RANDOM TILINGS: PEAK SHAPE VERSUS DIMENSION

1. Tiles, vertices and reflections

A random tiling is a statistical ensemble of arrangements of a fixed set of tiles without gaps or overlaps. Its diffraction peaks follow from a second set of coordinates attached to the vertices, which we construct for the rhombohedral tiling in three dimensions.

Let τ = (1 + √5)/2, so that τ² = τ + 1, and let c = 1/√(1 + τ²). Define six edge vectors eⱼ of length a along the fivefold axes of an icosahedron, and six dimensionless unit vectors tⱼ in an auxiliary space called perpendicular space:

   j    eⱼ/(ca)        tⱼ/c
   1    (1, τ, 0)      (τ, −1, 0)
   2    (−1, τ, 0)     (−τ, −1, 0)
   3    (0, 1, τ)      (0, τ, −1)
   4    (0, −1, τ)     (0, −τ, −1)
   5    (τ, 0, 1)      (−1, 0, τ)
   6    (τ, 0, −1)     (−1, 0, −τ)

The tiles are the rhombohedra spanned by three different eⱼ, joined face to face. For j ≠ l the products eⱼ·eₗ/a² and tⱼ·tₗ have magnitude τc² and opposite signs, and for j = l both equal 1. Hence

   eⱼ·eₗ/a² + tⱼ·tₗ = 2δⱼₗ.   (1)

A walk along edges from a vertex at the origin reaches any other vertex at r = Σ nⱼeⱼ, with integers nⱼ. Assign to that vertex the perpendicular coordinate h = Σ nⱼtⱼ. Label a reflection by six integers mⱼ, and define its wave vector G and its dimensionless perpendicular wave vector Q (short for Q⊥) by

   G = (π/a²) Σ mⱼeⱼ,   Q = π Σ mⱼtⱼ.   (2)

Equation (1) gives G·r + Q·h = 2π Σ mⱼnⱼ, a multiple of 2π. At each vertex of each arrangement, therefore,

   exp(−iG·r) = exp(iQ·h).   (3)

The scattering phase of a vertex at G is thus fixed by its perpendicular coordinate, and the peak shape is fixed by how far h wanders across the sample.

2. Premises

Let D be the dimension of the tiling, and let ⟨…⟩ denote the ensemble average.

(a) Scattering of X-rays, electrons or neutrons is kinematic, meaning that each wave is scattered once. The tiles are rigid, and each vertex carries a point scatterer of unit strength. The amplitude at scattering vector q is A(q) = Σ exp(−iq·r), summed over the illuminated vertices.

(b) In each dimension the vertices have perpendicular coordinates h that satisfy (3). We treat one reflection (G, Q) at a time, with Q ≠ 0, and write q = G + κ.

(c) The local average of h is a smooth field w(r), called the phason field, whose Fourier components have wave numbers up to a cutoff Λ. Over an averaging cell of size of order 1/Λ, the vertex density ρ and the mean f of exp[iQ·(h − w)] are taken as constants independent of w. The offset obeys κ ≪ Λ.

(d) The entropy per unit volume (area for D = 2, length for D = 1), in units of Boltzmann's constant, is

   s = s₀ − (K/2)|∇w|².   (4)

Here |∇w|² is the sum of the squares of all first derivatives of all components of w, and the model has a single stiffness K > 0. The probability of a field w is proportional to exp(∫ s dᴰr), and the mean gradient of w is zero. Since w is dimensionless, K is an inverse length for D = 3, a pure number for D = 2 and a length for D = 1.

(e) The tiling is infinite, and the beam illuminates a cube, square or segment of side R, with R ≫ 1/Λ.

3. Intensity as the transform of a correlation function

By (3), the term of a vertex in A(G + κ) is exp(iQ·h) exp(−iκ·r). By premise (c), the second factor is constant within a cell, and the first averages to f exp(iQ·w). The sum becomes an integral over the illuminated region:

   A = ρf ∫ exp[iQ·w(r)] exp(−iκ·r) dᴰr.

Define the intensity per unit illuminated volume, with the constant prefactor removed, as I(κ) = ⟨|A|²⟩/(ρ²|f|²Rᴰ). The square |A|² is a double integral over two points. The weight (4) is unchanged by translations, so the average of its integrand depends on the separation r of the points through

   C(r) = ⟨exp{iQ·[w(r) − w(0)]}⟩.

For a separation with Cartesian components xⱼ, both points lie in the illuminated region for a fraction Π(1 − |xⱼ|/R) of the positions of the first point, the product running over the D axes. Thus

   I(κ) = ∫ C(r) Π(1 − |xⱼ|/R) exp(−iκ·r) dᴰr,   (5)

where each xⱼ runs from −R to R.

Set κ = 0 and substitute r = Ry. The weight Π(1 − |yⱼ|) integrates to 1, so I(0)/Rᴰ tends to the large-distance limit C(∞) as R grows. We call a peak a Bragg peak if this limit is positive, so that its height grows in proportion to the illuminated volume.

4. Fluctuations of the phason field

Place the tiling in a periodic box of volume V, which will be sent to infinity at fixed R, and expand

   w(r) = V^(−1/2) Σ w(k) exp(ik·r),   0 < k ≤ Λ.

The term k = 0 is omitted because a uniform shift of w cancels in C. Since w is real, w(−k) is the complex conjugate of w(k). Orthogonality of the plane waves gives

   ∫ |∇w|² dᴰr = Σ k²|w(k)|².

Write one Cartesian component of w(k) as X + iY. The modes k and −k share X and Y, so together they contribute the factor exp[−Kk²(X² + Y²)] to the probability. Hence X and Y are independent Gaussian variables of zero mean and variance 1/(2Kk²), and each component of w(k) has the mean square

   ⟨X² + Y²⟩ = 1/(Kk²).   (6)

Let g(r) be the variance of one component of w(r) − w(0). A mode enters this difference with the factor exp(ik·r) − 1, whose squared modulus is 2(1 − cos k·r). The variances of independent modes add, and for large V the sum over k becomes V ∫ dᴰk/(2π)ᴰ. Therefore

   g(r) = (2/K) ∫ [(1 − cos k·r)/k²] dᴰk/(2π)ᴰ,   (7)

integrated over k ≤ Λ.

The phase θ = Q·[w(r) − w(0)] is a linear combination of Gaussian variables and is therefore Gaussian. The components of w are independent and have equal variances, so ⟨θ²⟩ = Q²g(r). Completing the square in the Gaussian integral gives ⟨exp(iθ)⟩ = exp(−⟨θ²⟩/2), and so

   C(r) = exp[−Q²g(r)/2].   (8)

Because C is positive, the intensity (5) is largest at κ = 0, and we write Imax = I(0). The dimension enters (7) through the volume element, proportional to k^(D−1) dk, which we now insert for each D.

5. Three dimensions: Bragg peaks

The average of cos k·r over directions is sin(kr)/(kr), and the volume element is 4πk² dk. With the sine integral Si(z), the integral of (sin u)/u from 0 to z, equation (7) becomes

   g(r) = [1/(π²K)] ∫ [1 − sin(kr)/(kr)] dk
        = [Λ − Si(Λr)/r]/(π²K),   (9)

where k runs from 0 to Λ. Since Si(z) tends to π/2 for large z, g approaches the finite value Λ/(π²K).

Summing (6) over all modes in the same way gives the variance of one component of w itself, Λ/(2π²K), which is half of that value. Define

   σ² = ⟨(Q·w)²⟩ = Q²Λ/(2π²K).   (10)

Equations (8) and (9) then give

   C(r) = exp(−σ²) exp[χ(r)],   χ(r) = Q² Si(Λr)/(2π²Kr).   (11)

At large distance χ approaches Q²/(4πKr) and tends to zero. Hence C(∞) = exp(−σ²) is positive, and the reflection is a Bragg peak.

To obtain its shape, expand exp χ = 1 + χ + χ²/2 + … in (5). For the constant term the integral factorises, and each axis contributes

   ∫ (1 − |x|/R) exp(−iκx) dx = R [sin(κR/2)/(κR/2)]².   (12)

This function has height R, width proportional to 1/R and area 2π, so it tends to 2πδ(κ).

By the steps that led to (9), χ is the integral of [Q²/(Kk²)] cos k·r over d³k/(2π)³. Its Fourier transform is therefore Q²/(Kκ²) for κ < Λ. The remaining terms begin with χ²/2, which falls as 1/r² and has a transform growing as 1/κ for small κ, more slowly than 1/κ². For an infinite sample the two leading terms near G are thus

   I(κ) = exp[−⟨(Q·w)²⟩] [(2π)³δ(κ) + Q²/(Kκ²) + …].   (13)

The fluctuations multiply the Bragg intensity by exp[−⟨(Q·w)²⟩] and add a diffuse wing, while the width of the Bragg term is set by R through (12).

6. Two dimensions: power-law peaks

The average of cos k·r over directions in the plane is the Bessel function J₀(kr), and the area element is 2πk dk. Substituting u = kr in (7) gives

   g(r) = [1/(πK)] ∫ [1 − J₀(u)] du/u,

with u running from 0 to Λr. For large upper limit z this standard integral approaches ln(z/2) + γ, where γ is Euler's constant. With r₀ = (2/Λ) exp(−γ) we have g(r) = ln(r/r₀)/(πK) for Λr ≫ 1, and (8) becomes

   C(r) = (r₀/r)^η,   η = Q²/(2πK).   (14)

Now C(∞) = 0, so there is no Bragg peak.

For η < 2 the integral of C over the plane diverges at large r, so separations of order R dominate (5). Inserting (14) and substituting r = Ry gives the leading term for large R:

   Imax = b(η) r₀^η R^(2−η),   (15)

   b(η) = ∫∫ (1 − |y₁|)(1 − |y₂|)(y₁² + y₂²)^(−η/2) dy₁ dy₂.

Both variables run from −1 to 1, and b is finite because the radial integral near the origin, ∫ y^(1−η) dy, converges for η < 2. Equation (15) refers to the intensity per unit area, so the total ⟨|A|²⟩ grows as R^(4−η). At η = 2 the radial integral in (5) is ∫ dr/r, and Imax grows as ln R. For η > 2 it converges, and Imax tends to a constant.

For the line shape at 0 < η < 2, write the power law as a superposition of Gaussians, using the gamma function Γ and a variable t running from 0 to ∞:

   r^(−η) = [1/Γ(η/2)] ∫ t^(η/2−1) exp(−tr²) dt.

The Fourier transform of exp(−tr²) in the plane is (π/t) exp[−κ²/(4t)]. The substitution u = κ²/(4t) turns the remaining integral over t into (κ²/4)^(η/2−1) Γ(1 − η/2). For 1/R ≪ κ ≪ Λ the leading term is therefore

   I(κ) = 4π [Γ(1 − η/2)/Γ(η/2)] (r₀/2)^η κ^(η−2).   (16)

Each reflection with η < 2 is a power-law peak, with an exponent set by Q² through (14).

7. One dimension: Lorentzian peaks

For D = 1 the integral (7) converges without a cutoff, and we take Λ → ∞. The integral of (1 − cos kx)/k² over all k equals π|x|, so g(x) = |x|/K. Equation (8) gives C(x) = exp(−Δq|x|), with

   Δq = (Q²/2)/K.

For R ≫ 1/Δq, equation (5) is the transform of this two-sided exponential:

   I(κ) = 2Δq/(Δq² + κ²).   (17)

This is a Lorentzian of half-width Δq at half maximum, and neither its height nor its width depends on R.

A chain of two tiles can also be solved directly from premise (a), which determines K. Let each spacing be L with probability p or S with probability 1 − p, independently of the others, with L > S and 0 < p < 1. The mean spacing is ℓ = pL + (1 − p)S, and the mean phase factor across one tile is

   P = p exp(iqL) + (1 − p) exp(iqS).

Two vertices n tiles apart are separated by n independent spacings, so their mean phase factor is Pⁿ. Among N vertices there are N − n such pairs. The intensity per vertex is thus

   I₁(q) = ⟨|A|²⟩/N = 1 + 2 Re Σ (1 − n/N) Pⁿ,

summed from n = 1 to N − 1.

Let d be q(L − S) reduced modulo 2π to the interval from −π to π. Multiplying P by its conjugate gives

   |P|² = 1 − 4p(1 − p) sin²(d/2),

so |P| < 1 whenever d ≠ 0. In that case Σ nPⁿ is bounded, the term in n/N vanishes as N → ∞, and the geometric series sums to P/(1 − P). Hence

   I₁(q) = Re[(1 + P)/(1 − P)] = (1 − |P|²)/|1 − P|².   (18)

By (18), a sharp peak arises where P is close to 1. A sufficient condition for this is that both α = qL − 2πm₁ and β = qS − 2πm₂ are small for some integers m₁ and m₂. Then d = α − β, and the mean phase is

   φ = pα + (1 − p)β = ℓ(q − q₀),   q₀ = 2π[pm₁ + (1 − p)m₂]/ℓ.

Solving for the two phases gives α = φ + (1 − p)d and β = φ − pd, so

   P = exp(iφ) {p exp[i(1 − p)d] + (1 − p) exp(−ipd)}.

Expand the braces for |d| ≪ 1. The linear terms cancel, and the quadratic terms contain p(1 − p)² + (1 − p)p² = p(1 − p). The braces therefore equal 1 − ε up to terms of order d³, with ε = p(1 − p)d²/2.

For φ of order ε, the leading terms are 1 − |P|² = 2ε and |1 − P|² = ε² + φ². Across this range q changes by an amount of order ε/ℓ, so d changes by an amount of order d² and may be evaluated at q₀. Equation (18) becomes

   I₁(q) = (2/ℓ) Δq/[Δq² + (q − q₀)²],
   Δq = p(1 − p)d²/(2ℓ).   (19)

To connect this with (17), let h step by 1 − p across an L tile and by −p across an S tile. At q₀ the phases α and β are d times these steps, so (3) holds with G = q₀ and Q = −d. The steps have zero mean and variance p(1 − p), and a long stretch x contains |x|/ℓ of them on average. Thus g(x) = p(1 − p)|x|/ℓ, which identifies K = ℓ/[p(1 − p)]. The half-width (Q²/2)/K then equals that in (19), and the extra factor 1/ℓ in (19) is the vertex density, which converts between the two normalisations.

8. The three cases together

Under premises (a) to (e), with Λ → ∞ and R ≫ 1/Δq for D = 1, the growth of g with distance decides the peak shape:

   D    g at large r     Imax at large R        Peak shape
   3    constant         exp(−σ²) R³            Bragg peak with a 1/κ² wing
   2    ln(r/r₀)/(πK)    ∝ R^(2−η) for η < 2    power law κ^(η−2) for η < 2
   1    r/K              2/Δq                   Lorentzian

9. Numerical illustration: a rhombohedral model of i-Al-Mn-Si

Take the tiling of section 1 as a model of icosahedral Al-Mn-Si, with an assumed edge a = 0.5 nm, an assumed stiffness K = 2 nm⁻¹ and an assumed cutoff Λ = 2 nm⁻¹. The results below rest on these parameters and belong to the model, not to the alloy. The variance of one component of w is Λ/(2π²K) = 0.0507.

Choose the reflections with indices (u, u, v, −v, 0, 0), for integers u and v. By (2), G and Q each point along the second Cartesian axis of their space, with components

   G = (2πc/a)(uτ + v),   Q = 2πc(vτ − u).

Equation (10) then gives the Bragg intensity factors:

   (u, v)    G (nm⁻¹)    Q    σ²    exp(−σ²)
   (1, 0)    10.7    −3.30    0.553    0.575
   (1, 1)    17.3    2.04    0.211    0.810
   (2, 1)    28.0    −1.26    0.0807    0.923
   (3, 2)    45.3    0.780    0.0308    0.970
   (5, 3)    73.3    −0.482    0.0118    0.988

Each row follows from the one above by replacing (u, v) with (u + v, u). Because τ² = τ + 1, this multiplies G by τ and Q by −1/τ, and so divides σ² by τ². Along this series the intensity factor therefore rises towards 1 as G increases.

For the first reflection, (11) gives C = 0.6306 at r = 5 nm, 0.5803 at 50 nm and 0.5758 at 500 nm, approaching the plateau 0.5753. Integrating the 1/κ² term of (13) over a sphere of radius κ₁ and dividing by the integrated Bragg term gives Q²κ₁/(2π²K). For κ₁ = 0.1 nm⁻¹, this wing carries 2.76 percent of the Bragg intensity of that reflection.

Equation (8) turns the growth of g into the decay of C, which is plotted for the (1, 1) reflection of this model, Q = 2.04, and for the same Q in two dimensions (assumed K = 1, same Λ) and in one (assumed K = 0.500 nm, Λ → ∞). Only for D = 3 does C level off, at exp(−σ²) = 0.810, and so give a Bragg peak. For D = 2 it falls slowly to zero, approaching the power law (14) with η = 0.663, while for D = 1 it falls exponentially, which gives the Lorentzian (17).

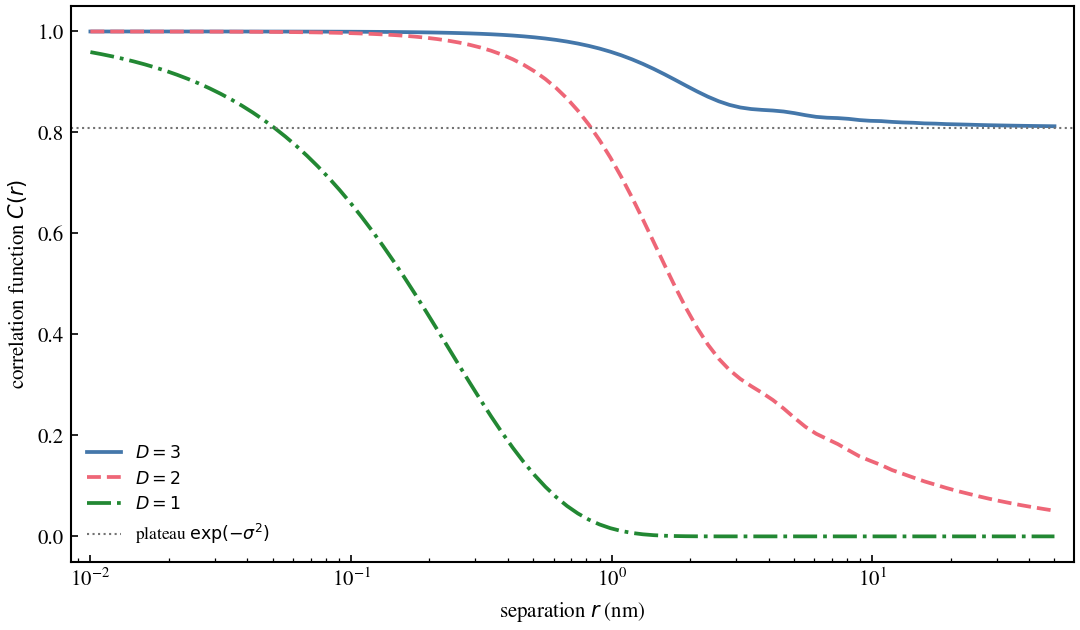

The function (12) falls to half its height at κR/2 = 1.39. For an illuminated cube of side R = 500 nm, the Bragg term therefore has a full width at half maximum of 0.0111 nm⁻¹ along a cube edge. All five reflections share this width, while their intensity factors range from 0.575 to 0.988.